Why is the pairing time of a metal ion with acceptors εkT/(q²DN_A), with no further numerical factor?

I want to describe the pairing of interstitial chromium with boron in p-type silicon at 320 K, with N_A = 10¹⁶ cm⁻³ of boron and N₀ = 10¹³ cm⁻³ of chromium. The argument I have says that a singly charged donor ion is captured once it comes within the Coulomb radius r_c = q²/(4πεkT). It puts this radius into the capture coefficient 4πDr_c of an absorbing sphere and concludes that the unpaired ions decay exponentially, with

τ = εkT/(q²DN_A).

But the absorbing-sphere formula has no electric field in it, and if I drew the boundary where the Coulomb energy is 2kT instead of kT, I would get twice the time. Is there a small model that contains the field, can be solved in closed form and gives this τ? And does the answer depend on the distance at which the pair binds?

Answer

One acceptor, one spherical cell and one spatial mode are enough. In the model below a uniform ion concentration stays uniform and decays with your τ, and no capture radius has to be chosen. The length r_c comes out as the radius of the field-free absorbing sphere that collects ions at the same rate as an attracting point charge.

1. The model

Units are SI. The elementary charge is q > 0, k is Boltzmann's constant, ε = ε_r ε₀ is the permittivity of the host, and D is the diffusion coefficient of the unpaired ion. A prime means a derivative with respect to the radius r. There are four premises.

(a) The boron acceptor is a fixed point charge −q at the centre of a sphere whose volume is the volume per acceptor: (4π/3)R³N_A = 1.

(b) The holes form a rigid, uniform charge density +qN_A, which makes the cell neutral.

(c) The chromium ion is a point charge +q that diffuses and drifts in a continuum, with constant D and the Einstein mobility μ = qD/kT. Its concentration c(r,t), averaged over many cells, starts from the uniform value N₀. The ions do not alter the field, and the acceptors they neutralise are not subtracted from N_A. This is the limit N₀/N_A → 0.

(d) No ion crosses the outer surface. An ion that reaches the centre forms a neutral pair and does not return. The condition at this sink is that c and the number of ions flowing in per unit time both stay finite as r → 0.

The charge inside radius r is −q(1 − r³/R³), so Gauss's law gives the radial field

E(r) = −[q/(4πεr²)] (1 − r³/R³).   (1)

Let u be the potential energy of the ion divided by kT, so that u′ = −qE/kT. With a convenient choice of the additive constant,

u(r) = −r_c [1/r + r²/(2R³)],   u′(r) = r_c (R³ − r³)/(R³r²).   (2)

Here r_c = q²/(4πεkT) is an abbreviation for the constants that multiply the potential. The outward current density of ions is the sum of diffusion and drift,

J = −D(c′ + c u′) = −D e^(−u) (c e^u)′,   (3)

and conservation of ions requires

∂c/∂t = −(r²J)′/r².   (4)

The Boltzmann distribution c ∝ e^(−u), which carries no current, diverges at the centre and is excluded by (d).

2. The solution is a single mode

Try a concentration that does not depend on position, c = n(t). Then J = −Dnu′. This vanishes at r = R, because u′ does, so the outer boundary condition is met. From (2), r²u′ = r_c(1 − r³/R³), and therefore

(r²u′)′/r² = −3r_c/R³.

The right side is independent of r. Equation (4) thus reduces to an ordinary differential equation,

dn/dt = −(3Dr_c/R³) n.

Using R³ = 3/(4πN_A), its solution is

n(t) = N₀ exp(−t/τ),   τ = R³/(3Dr_c) = 1/(4πDr_cN_A) = εkT/(q²DN_A).   (5)

Averaged over their uniformly distributed positions, the free ions pair at the constant rate 1/τ. The paired fraction is 1 − exp(−t/τ) from t = 0 onward, and the mean time to pairing is τ.

To see why the profile stays flat, count the ions that flow inward through a sphere of radius r per unit time:

Φ(r) = −4πr²J = K₀ n (1 − r³/R³),   K₀ = 4πDr_c = qμ/ε.   (6)

The sink takes Φ(0) = K₀n, which is finite, as (d) demands. The sphere of radius r loses this amount at its centre and gains Φ(r) through its surface. Its net loss is

K₀ n r³/R³ = (4πr³/3) n/τ,

which is proportional to its volume. Every part of the cell therefore empties at the same relative rate, and no gradient develops. With c′ = 0 the whole current is drift, and D enters τ through the mobility: τ = ε/(qμN_A). The pairing is diffusion-limited in the sense that transport to the acceptor sets the rate, with no barrier to binding on arrival.

No other solution starts from the same uniform state. The difference w of two solutions obeys (4) and is zero at t = 0. Multiply its equation by 2w e^u and integrate by parts over the cell:

d/dt ∫ w² e^u dV = −2D ∫ e^(−u) [(w e^u)′]² dV ≤ 0.

The surface term vanishes at R because no current crosses there, and at the centre because e^u → 0 while w and its flow stay finite. A non-negative integral that starts at zero and cannot grow remains zero, so w = 0.

3. Numbers

Take your temperature and boron concentration, with an assumed relative permittivity ε_r = 12 and an assumed diffusion coefficient D = 10⁻¹⁶ cm²/s. Since these two are assumed, the results belong to the model ion and host.

Thermal energy: kT = 27.6 meV
Coulomb radius: r_c = 4.35 nm
Cell radius: R = 28.8 nm
Mobility: μ = 3.63 × 10⁻¹⁵ cm²/(V s)
Capture coefficient: K₀ = 5.47 × 10⁻²² cm³/s
Pairing time: τ = 1.83 × 10⁵ s, or 50.8 hours

Half of the ions are paired after τ ln 2 = 35.2 hours, and nine tenths after τ ln 10 = 117 hours.

4. Binding at a finite distance

Replace the point sink by an absorbing wall at r = a < R, with c(a,t) = 0, and keep the potential (2). A uniform concentration does not satisfy this boundary condition, but the mean time to capture can still be found.

Let θ(r) be the mean capture time of an ion that starts at r. For diffusion in a fixed potential, with an absorbing inner wall and a reflecting outer one, it obeys the mean first-passage equation

D e^u (r² e^(−u) θ′)′/r² = −1,   θ(a) = 0,   θ′(R) = 0.

One integration gives

θ′(r) = e^(u(r)) G(r)/(Dr²),   G(r) = ∫[r to R] s² e^(−u(s)) ds.   (7)

Average θ over starting points spread uniformly between a and R, and integrate by parts:

⟨θ⟩ = [3/(R³ − a³)] ∫[a to R] θ r² dr = [1/(R³ − a³)] ∫[a to R] θ′ (R³ − r³) dr.

By (2), (R³ − r³)/r² = R³u′/r_c. Inserting (7) then produces the derivative of e^u:

⟨θ⟩ = {R³/[Dr_c(R³ − a³)]} ∫[a to R] G (e^u)′ dr.

Integrate by parts once more, with G(R) = 0 and G′ = −r²e^(−u). The integral equals (R³ − a³)/3 − G(a)e^(u(a)), so

⟨θ⟩ = τ(1 − δ),   δ = [3/(R³ − a³)] ∫[a to R] r² exp[u(a) − u(r)] dr.   (8)

The correction δ is the volume average of exp[u(a) − u(r)]. Because u increases with r, this factor lies between 0 and 1, and a wall of finite radius shortens the mean time. As a → 0, u(a) → −∞ and δ → 0, which recovers the mean time of the point sink.

For an assumed binding distance a = 0.5 nm, the well at the wall has r_c/a = 8.70. Equation (8) gives δ = 2.23 × 10⁻⁴, so the mean time is shorter than τ by 0.022 percent.

5. Comparison with the general statement

First, the result does not depend on the spherical cell. Put fixed point acceptors at arbitrary distinct positions in a periodic box, with mean density N_A and the same uniform background. Between the acceptors Poisson's equation reads

∇²u = −q²N_A/(εkT).

The transport equation ∂c/∂t = D∇·(∇c + c∇u) becomes dn/dt = Dn∇²u for a uniform concentration. This is dn/dt = −n/τ, with the τ of (5).

Second, the argument you quote rests on the steady flow to an isolated sink. To include the field in it, take one acceptor without background, so that u = −r_c/r, and set c = 0 at r = a and c → c∞ far away. In a steady state the inward flow Φ is the same through every sphere, and (3) gives

(c e^u)′ = Φ e^u/(4πDr²).

Integration from a to infinity yields

c∞ = [Φ/(4πD)] ∫[a to ∞] exp(−r_c/r) dr/r² = Φ [1 − exp(−r_c/a)]/(4πDr_c).

The capture coefficient K = Φ/c∞ is therefore

K = 4πDr_c/[1 − exp(−r_c/a)].   (9)

If the acceptors act as independent sinks, each in this steady state, the mean concentration obeys dn/dt = −KN_A n and decays with the time constant

τ_a = 1/(KN_A) = τ [1 − exp(−r_c/a)].   (10)

This is the dilute limit of (8). As R → ∞ at fixed a, u(a) → −r_c/a, while u(r) → 0 at every fixed value of r/R. The averaged factor is bounded by 1, so the limit may be taken inside the average, and δ → exp(−r_c/a).

Both times stay close to τ as long as the binding distance is small compared with r_c, and both drop well below it as a approaches r_c, the mean time in the cell somewhat more than the time for isolated sinks. The figure shows ⟨θ⟩/τ from (8) and τ_a/τ from (10) as functions of a, with r_c = 4.35 nm and R = 28.8 nm held fixed.

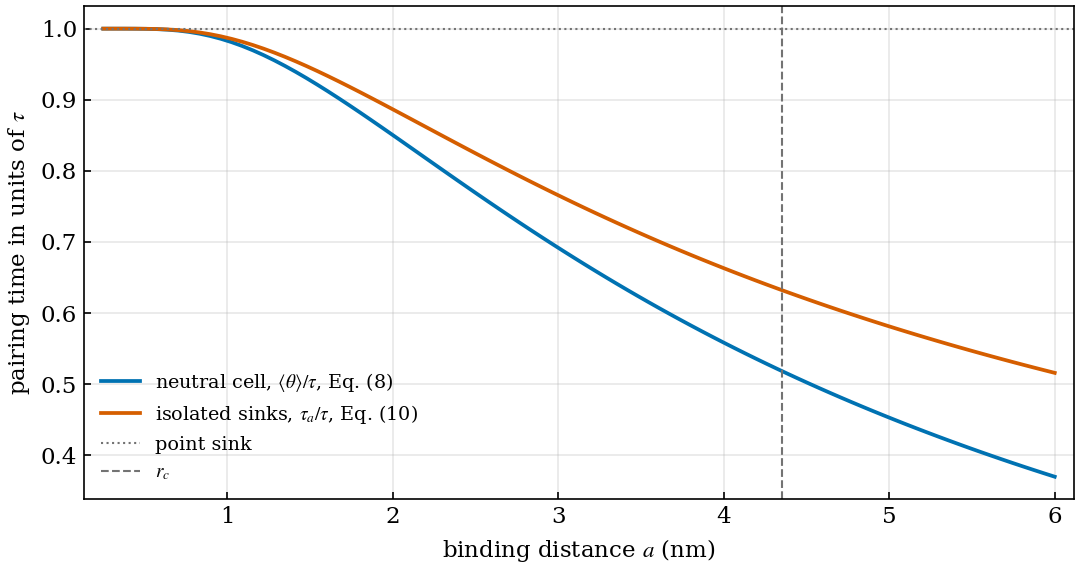

Here are the two results for three assumed binding distances and for a wall at the Coulomb radius:

a = 0.5 nm:   ⟨θ⟩/τ = 0.99978,   τ_a/τ = 0.99983
a = 1 nm:   ⟨θ⟩/τ = 0.98293,   τ_a/τ = 0.98711
a = 2 nm:   ⟨θ⟩/τ = 0.85025,   τ_a/τ = 0.88648
a = r_c:   ⟨θ⟩/τ = 0.51830,   τ_a/τ = 0.63212

Equation (9) also settles the choice of radius. Switching off the attraction, r_c → 0, gives K = 4πDa, the absorbing-sphere formula. Keeping the attraction and letting a/r_c → 0 gives K = 4πDr_c. An attracting point sink thus collects as many ions as a field-free sphere of radius r_c. The choice of kT rather than 2kT is fixed by the integral

∫[0 to ∞] exp(−r_c/r) dr/r² = 1/r_c.

The sphere of radius r_c already accounts for the field. Placing a wall at r_c and keeping the attraction outside it raises K above K₀ by the factor 1/(1 − e⁻¹) = 1.58.

6. Finite metal concentration and dissociation

To relax the last part of (c) and the no-return part of (d), adopt a mass-action law with the capture coefficient K₀ and a dissociation rate γ per pair. The pair concentration is N₀ − n, which leaves N_A − N₀ + n acceptors unpaired:

dn/dt = −K₀ n (N_A − N₀ + n) + γ(N₀ − n).   (11)

For γ = 0 and x = N₀/N_A < 1, separation of variables gives

n/N₀ = (1 − x)/{exp[(1 − x)t/τ] − x}.   (12)

This tends to exp(−t/τ) as x → 0. Your concentrations have x = 0.00100, and at t = τ the free fraction (12) exceeds e⁻¹ by 0.037 percent.

For x → 0 with γ retained, (11) is linear, and

n/N₀ = {γτ + exp[−(1 + γτ)t/τ]}/(1 + γτ).   (13)

The time constant becomes τ/(1 + γτ), and a fraction γτ/(1 + γτ) remains free at long times. An assumed γ = 10⁻⁷ s⁻¹ gives γτ = 0.0183, a time constant of 49.9 hours and a remaining free fraction of 1.80 percent.

The exponential law with τ = εkT/(q²DN_A) therefore holds for singly charged ions that start uniformly distributed and move with constant D and the Einstein mobility among fixed acceptors in a rigid, uniform background, in the limits δ → 0, N₀/N_A → 0 and γτ → 0. Equations (8), (12) and (13) give the departure from each limit in turn.